\section{Dopant-number fluctuation of the junctionless threshold}

\subsection{Premises and conventions}

A junctionless transistor has a cylindrical n-type wire of radius $R$. A coaxial gate of length $L$ surrounds it, separated from it by an insulator of thickness $t$. The wire and the insulator have absolute permittivities $\varepsilon_s$ and $\varepsilon_i$. The elementary charge is $q>0$, the source is grounded, the drain bias is zero, and all gate voltages $V_G$ are measured from the source. The gated volume is
\begin{equation}
\Omega=\pi R^2L .
\label{eq:volume}
\end{equation}

The derivation uses the following premises.

\begin{enumerate}
\item The number $K$ of donors in $\Omega$ is Poisson distributed with mean $\bar K=N\Omega$, where $N$ is the mean donor density. Every donor is ionised and carries the charge $+q$.
\item The positions of the donors do not matter. A sample with $K$ donors is represented by the uniform density
\begin{equation}
\nu=\frac{K}{\Omega}.
\label{eq:density}
\end{equation}
\item The potential under the gate depends on the radius $r$ alone, so that the ends of the gated segment do not enter.
\item There is no charge in the insulator or at its interfaces. The radius, the length, the insulator thickness, the permittivities and the gate work function are the same in all samples.
\item The electron density is a strictly increasing function $n(\psi)$ of the electrostatic potential $\psi$, measured with respect to the source Fermi level. This function is the same in all samples.
\item The electron charge is omitted from Poisson's equation in depleted regions, and in the whole wire of every sample at threshold.
\end{enumerate}

Let $\psi_N$ be the potential at which a wire of the mean density is neutral, $n(\psi_N)=N$. The potential at the inner face of the gate is $V_G-\phi$, with a constant $\phi$ fixed by the work function and the choice of the zero of $\psi$. The flat-band voltage $V_{FB}$ is the gate voltage at which the wire of mean density is neutral throughout. Then no field is present, the potential equals $\psi_N$ from the axis to the gate, and $V_{FB}=\psi_N+\phi$. Eliminating $\phi$ gives the boundary condition at any other gate voltage,
\begin{equation}
\psi(R+t)=\psi_N+V_G-V_{FB}.
\label{eq:gate}
\end{equation}
Since $\psi_N$ and $\phi$ belong to the mean wire and to the gate, $V_{FB}$ is one fixed number for the whole ensemble.

\subsection{The threshold criterion}

Threshold is defined as the lowest gate voltage at which the potential on the axis has the fixed value
\begin{equation}
\psi(0)=\psi_N .
\label{eq:criterion}
\end{equation}
By premise 5 this is a criterion of fixed electron density on the axis, and the density is the same for every sample.

For the wire of mean density, the criterion marks the disappearance of the neutral core. To show this, let $V_G<V_{FB}$ and let the region $r<\rho$ be neutral at the potential $\psi_N$, while the shell $\rho<r<R$ is depleted. The donor charge per unit length inside a cylinder of radius $r$ in the shell, not compensated by electrons, is $\pi qN(r^2-\rho^2)$. Gauss's law gives the outward field
\begin{equation}
E(r)=\frac{qN(r^2-\rho^2)}{2\varepsilon_s r},\qquad \rho<r<R .
\label{eq:shellfield}
\end{equation}
In the insulator the enclosed charge stays at $\pi qN(R^2-\rho^2)$, and the field is
\begin{equation}
E(r)=\frac{qN(R^2-\rho^2)}{2\varepsilon_i r},\qquad R<r<R+t .
\label{eq:insfieldcore}
\end{equation}
Integration of $E=-d\psi/dr$ from $\rho$ to $R+t$, together with Eq.~\eqref{eq:gate}, yields
\begin{equation}
\begin{aligned}
V_{FB}-V_G={}&\frac{qN}{2\varepsilon_s}\left[\frac{R^2-\rho^2}{2}-\rho^2\ln\frac{R}{\rho}\right]\\
&+\frac{qN(R^2-\rho^2)}{2\varepsilon_i}\ln\left(1+\frac{t}{R}\right).
\end{aligned}
\label{eq:core}
\end{equation}
The derivative of the right-hand side with respect to $\rho$ is
\begin{equation}
-\frac{qN\rho}{\varepsilon_s}\ln\frac{R}{\rho}
-\frac{qN\rho}{\varepsilon_i}\ln\left(1+\frac{t}{R}\right)<0,
\qquad 0<\rho<R .
\label{eq:coreslope}
\end{equation}
Lowering the gate voltage from $V_{FB}$ therefore shrinks the core steadily from $\rho=R$ to $\rho=0$. At $\rho=0$ the axis is still at $\psi_N$ and the rest of the wire is depleted. At lower gate voltages the whole wire is depleted, the potential drop from the axis to the gate keeps its value for $\rho=0$, and the axial potential falls with $V_G$. The state with $\rho=0$ is therefore the one at the lowest gate voltage that satisfies Eq.~\eqref{eq:criterion}.

\subsection{Threshold of a sample with a given donor number}

Now take a sample of density $\nu$ at its threshold. With the electron charge omitted by premise 6, Poisson's equation in the wire reads
\begin{equation}
\frac{1}{r}\frac{d}{dr}\left(r\frac{d\psi}{dr}\right)=-\frac{q\nu}{\varepsilon_s},
\qquad 0<r<R .
\label{eq:poisson}
\end{equation}
Multiplication by $r$ and integration from the axis, where $r\,d\psi/dr$ vanishes because the field is finite, gives
\begin{equation}
\frac{d\psi}{dr}=-\frac{q\nu r}{2\varepsilon_s}.
\label{eq:wirefield}
\end{equation}
A second integration gives the parabola
\begin{equation}
\psi(r)=\psi(0)-\frac{q\nu r^2}{4\varepsilon_s}.
\label{eq:parabola}
\end{equation}
For $\nu>0$ the potential is highest on the axis, so that the axis is the place of highest electron density. The drop across the wire is
\begin{equation}
\psi(0)-\psi(R)=\frac{q\nu R^2}{4\varepsilon_s}.
\label{eq:wiredrop}
\end{equation}

At $r=R$ there is no interface charge, and the radial displacement is continuous. Its value on the wire side is $-\varepsilon_s\,d\psi/dr=q\nu R/2$. In the charge-free insulator $r\,d\psi/dr$ is constant, and matching the displacement at $r=R$ fixes that constant:
\begin{equation}
\frac{d\psi}{dr}=-\frac{q\nu R^2}{2\varepsilon_i r},
\qquad R<r<R+t .
\label{eq:insfield}
\end{equation}
The drop across the insulator follows by integration,
\begin{equation}
\psi(R)-\psi(R+t)=\frac{q\nu R^2}{2\varepsilon_i}\ln\left(1+\frac{t}{R}\right).
\label{eq:insdrop}
\end{equation}

The sum of Eqs.~\eqref{eq:wiredrop} and \eqref{eq:insdrop} is $\psi(0)-\psi(R+t)$. Under the criterion \eqref{eq:criterion} and the boundary condition \eqref{eq:gate}, this difference equals $V_{FB}-V_G$ with $V_G$ at threshold. Hence the threshold of the sample is
\begin{equation}
V_T(\nu)=V_{FB}-\gamma\nu ,
\label{eq:vtnu}
\end{equation}
with the coefficient
\begin{equation}
\gamma=qR^2\left[\frac{1}{4\varepsilon_s}+\frac{1}{2\varepsilon_i}\ln\left(1+\frac{t}{R}\right)\right].
\label{eq:gamma}
\end{equation}
The coefficient contains the geometry and the permittivities but no donor density. The depletion shift is therefore proportional to $\nu$. In terms of the donor number,
\begin{equation}
V_T(K)=V_{FB}-K\delta,\qquad \delta=\frac{\gamma}{\Omega},
\label{eq:vtk}
\end{equation}
so that each additional donor lowers the threshold by the same step $\delta$.

\subsection{Moments of the donor number}

The Poisson distribution with mean $\bar K$ is
\begin{equation}
P(K)=e^{-\bar K}\frac{\bar K^K}{K!},\qquad K=0,1,2,\ldots
\label{eq:poissondist}
\end{equation}
For a positive integer $j$, the terms with $K<j$ do not contribute to the mean of $K(K-1)\cdots(K-j+1)$. In the remaining terms this product cancels against the leading factors of $K!$, and
\begin{equation}
\begin{aligned}
\langle K(K-1)\cdots(K-j+1)\rangle
&=e^{-\bar K}\bar K^{\,j}\sum_{K=j}^{\infty}\frac{\bar K^{K-j}}{(K-j)!}\\
&=\bar K^{\,j}.
\end{aligned}
\label{eq:factorial}
\end{equation}
The case $j=1$ confirms $\langle K\rangle=\bar K$. The case $j=2$ gives $\langle K^2\rangle=\bar K^2+\bar K$, and therefore
\begin{equation}
\operatorname{var}K=\langle K^2\rangle-\bar K^2=\bar K .
\label{eq:variance}
\end{equation}
The case $j=3$ gives $\langle K^3\rangle=\bar K^3+3\bar K^2+\bar K$. Expanding the third central moment,
\begin{equation}
\begin{aligned}
\langle(K-\bar K)^3\rangle
&=\langle K^3\rangle-3\bar K\langle K^2\rangle+2\bar K^3\\
&=\bar K .
\end{aligned}
\label{eq:third}
\end{equation}

\subsection{Standard deviation of the threshold}

The mean of Eq.~\eqref{eq:vtk} is
\begin{equation}
V_T\equiv\langle V_T(K)\rangle=V_{FB}-\delta\bar K=V_{FB}-\gamma N .
\label{eq:meanvt}
\end{equation}
From here on, $V_T$ without an argument denotes this mean. It coincides with the threshold of a wire of the mean density, because Eq.~\eqref{eq:vtnu} is linear. The variance is
\begin{equation}
\sigma^2(V_T)=\delta^2\operatorname{var}K=\delta^2\bar K=\frac{\gamma^2N}{\Omega}.
\label{eq:varvt}
\end{equation}
Taking the root and writing $\sqrt{N/\Omega}=N/\sqrt{N\Omega}$ gives $\sigma(V_T)=\gamma N/\sqrt{N\Omega}$. Equation~\eqref{eq:meanvt} identifies $\gamma N$ with $V_{FB}-V_T$, and the result is
\begin{equation}
\boxed{\;\sigma(V_T)=\frac{|V_{FB}-V_T|}{\sqrt{N\Omega}}\;}
\label{eq:result}
\end{equation}
No expansion in small fluctuations was made. With the electron charge omitted in every sample at threshold, the result holds for every positive $\bar K$. The absolute value makes the formula valid for a p-type wire as well, where the signs of the dopant charge and of the depletion shift are reversed.

The third moment shows the shape of the distribution. Since $V_T(K)-V_T=-\delta(K-\bar K)$, the skewness is
\begin{equation}
\frac{\langle[V_T(K)-V_T]^3\rangle}{\sigma^3(V_T)}
=-\frac{\delta^3\bar K}{\delta^3\bar K^{3/2}}
=-\frac{1}{\sqrt{N\Omega}} .
\label{eq:skew}
\end{equation}
For the n-type wire it is negative, with a magnitude equal to the relative spread of the donor number.

\subsection{Dependence on doping and geometry}

The numerator of Eq.~\eqref{eq:result} itself depends on $N$ and $R$. Inserting Eqs.~\eqref{eq:volume} and \eqref{eq:gamma} into $\sigma(V_T)=\gamma\sqrt{N/\Omega}$ displays the full dependence:
\begin{equation}
\sigma(V_T)=q\sqrt{\frac{N}{\pi L}}
\left[\frac{R}{4\varepsilon_s}+\frac{R}{2\varepsilon_i}\ln\left(1+\frac{t}{R}\right)\right].
\label{eq:scaling}
\end{equation}
At fixed geometry the spread grows as $\sqrt N$. The relative fluctuation of the donor number falls as $1/\sqrt N$, but the depletion shift that it multiplies grows as $N$. At fixed $N$ and cross-section, the spread falls as $1/\sqrt L$.

The spread also grows with the radius. The first term in the bracket is proportional to $R$. For the second term,
\begin{equation}
\begin{aligned}
\frac{d}{dR}\left[R\ln\left(1+\frac{t}{R}\right)\right]
&=\ln\left(1+\frac{t}{R}\right)-\frac{t}{R+t}\\
&=\int_0^{t/R}\frac{u\,du}{(1+u)^2}>0 .
\end{aligned}
\label{eq:radius}
\end{equation}
A thinner wire contains fewer donors at the same $N$ and $L$, yet its threshold spread is smaller, because the depletion shift decreases faster than the square root of the donor number.

\subsection{The role of the fixed flat-band voltage}

The criterion \eqref{eq:criterion} refers every sample to the same axial potential. A different criterion refers each sample to its own neutral potential $\psi_\nu$, defined by $n(\psi_\nu)=\nu$ for $\nu>0$. The flat-band voltage of the sample is then
\begin{equation}
V_{FB}(\nu)=V_{FB}+\psi_\nu-\psi_N ,
\label{eq:ownfb}
\end{equation}
and the lowest gate voltage at which $\psi(0)=\psi_\nu$ is the changed threshold $\widetilde V_T(\nu)=V_{FB}(\nu)-\gamma\nu$. If the electrons obey Boltzmann statistics at temperature $T$, with $n\propto\exp(q\psi/k_BT)$, the neutral potentials differ by
\begin{equation}
\psi_\nu-\psi_N=\frac{k_BT}{q}\ln\frac{\nu}{N}.
\label{eq:boltzmann}
\end{equation}
The slope at the mean density is
\begin{equation}
N\left.\frac{d\widetilde V_T}{d\nu}\right|_{\nu=N}=\frac{k_BT}{q}-\gamma N .
\label{eq:ownslope}
\end{equation}
The relative standard deviation of $\nu$ is $1/\sqrt{N\Omega}$. Replacing $\widetilde V_T(\nu)$ by its tangent at $\nu=N$ thus gives
\begin{equation}
\widetilde\sigma=\frac{|\gamma N-k_BT/q|}{\sqrt{N\Omega}} .
\label{eq:ownsigma}
\end{equation}
The thermal voltage enters through the fluctuation of the flat-band voltage. It is absent from Eq.~\eqref{eq:result} because there the axial electron density at threshold, and with it $V_{FB}$, is held fixed.

\subsection{Numerical illustration: a germanium wire}

Consider an n-type germanium wire of radius 6 nm and gate length 50 nm, with a mean donor density of 10¹⁹ cm$^{-3}$ at 300 K. The wire is assigned the bulk static relative permittivity 16.2 (compiled value, Ioffe Institute). The gate insulator is a model layer with an assumed thickness of 1 nm and an assumed relative permittivity of 4. The voltages below are therefore results of this model.

Equation~\eqref{eq:volume} gives a gated volume of 5655 nm$^3$. The mean donor number is $N\Omega=$ 56.5, and its relative standard deviation is 13.3 per cent.

At the mean density, Eq.~\eqref{eq:wiredrop} gives a drop of 101 mV across the wire, and Eq.~\eqref{eq:insdrop} gives 126 mV across the insulator. The insulator takes the larger share. Their sum is the depletion shift,
\begin{equation}
V_{FB}-V_T=\gamma N ,
\label{eq:numshift}
\end{equation}
which amounts to 226 mV. One additional donor lowers the threshold by $\delta=\gamma N/(N\Omega)$, or 4.00 mV.

Division of the depletion shift by $\sqrt{N\Omega}$, as Eq.~\eqref{eq:result} prescribes, gives the standard deviation of the threshold voltage: $\sigma(V_T)=$ 30.1 mV.

The wire term overtakes the insulator term at a radius of 7.61 nm, while their sum $\sigma(V_T)$ rises with the radius over the whole range shown. The curves are the two terms of Eq.~\eqref{eq:scaling} and their sum as functions of $R$, with $N=$ 10¹⁹ cm$^{-3}$, $L=$ 50 nm, $t=$ 1 nm and the relative permittivities 16.2 of the wire and 4 of the insulator held fixed.

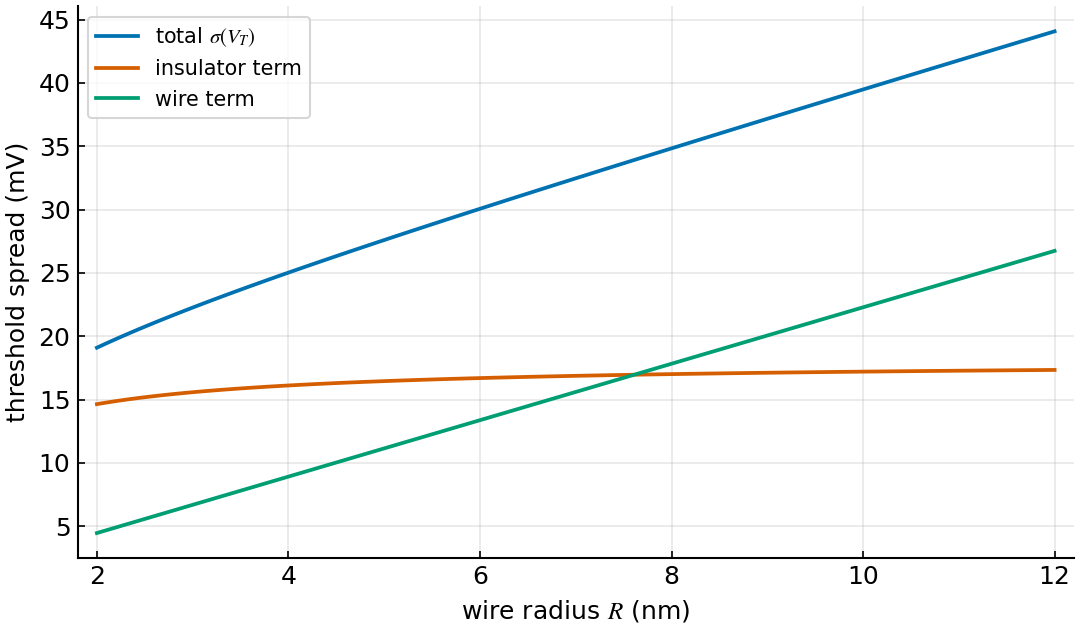

